# Which part of a wave sets its quadrupole moment?

In ultrasoft pseudopotential calculations, a compact charge near the nucleus can be replaced by a smoother one with the same multipole moment. The profile below does this for angular momentum $L=2$, in a model sphere of radius $r_c$. It is the sum of two spherical Bessel waves with wave numbers $k_1<k_2$, scaled so that its moment $\int_0^{r_c} g_2\,r^4\,dr$ equals 1.

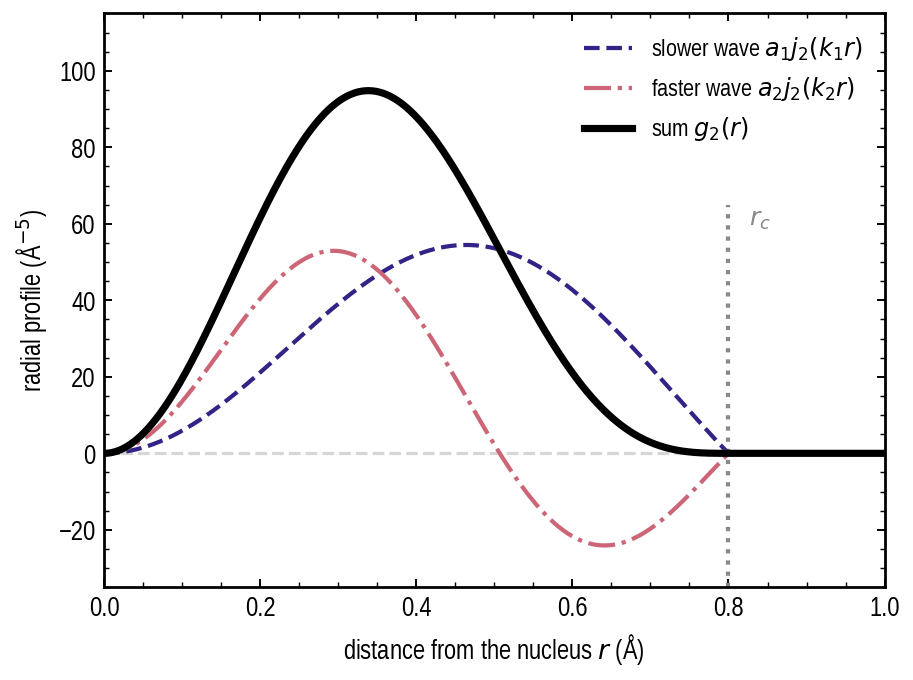

**1. Using only the black and dashed curves, where does the faster wave change sign?**

Where the two curves cross inside the sphere. Their difference is the faster wave, so it must be zero there; the dash-dotted curve meets the zero line directly below. Farther out, black runs under dashed: the faster wave now subtracts.

**2. Both waves reach $r_c$ steeply. Why does their sum arrive with neither slope nor curvature?**

The amplitudes are chosen so that the two slopes cancel. The curvature then follows without further adjustment. Wherever a wave $f$ passes through zero, the radial wave equation reduces to $f''=-(2/r)f'$. Opposite slopes at the same radius therefore bring opposite curvatures.

**3. The faster wave's positive lobe is both taller and wider than its negative one. Is its contribution to the moment positive?**

Many would expect so, but it is negative. The moment weights each radius by $r^4$. At 0.40 Å the wave stands near 36, which gives $36\times0.40^4\approx0.9$, about the largest weighted value in the positive lobe. At the bottom of the trough, near 0.64 Å, the result is $-24\times0.64^4\approx-4.0$.

Even a full rectangle of height 0.9 and width 0.5 Å has an area of only 0.45. A triangle of depth 4.0 and width 0.3 Å already gives 0.6 for the trough. The smaller lobe wins because it lies farther out.

**4. Can you find each wave's share of the moment without integrating any curve?**

Yes, from the edge slopes and the positions of the first maxima. For a wave $f$ that vanishes at $r_c$, multiplying the wave equation by $r^4$ and integrating by parts gives

$$\int_0^{r_c} f\,r^4\,dr=-\frac{r_c^4 f'(r_c)}{k^2}.$$

The edge slope alone fixes the sign: a wave that rises to zero at $r_c$ has a negative moment, whatever its lobes look like farther in.

Since the two edge slopes are equal and opposite, the shares differ in size only through $1/k^2$. Both waves have the same shape in $kr$, so their first maxima lie at radii proportional to $1/k$. Read those two radii from the figure: the inner divided by the outer is about 0.63. The faster wave's share is therefore $-0.63^2\approx-0.40$ times the slower wave's share $M$, and

$$M(1-0.40)=1,\qquad M\approx1.67.$$

The faster wave contributes about $-0.67$. It removes two fifths of the slower wave's moment, even though it raises the profile's peak.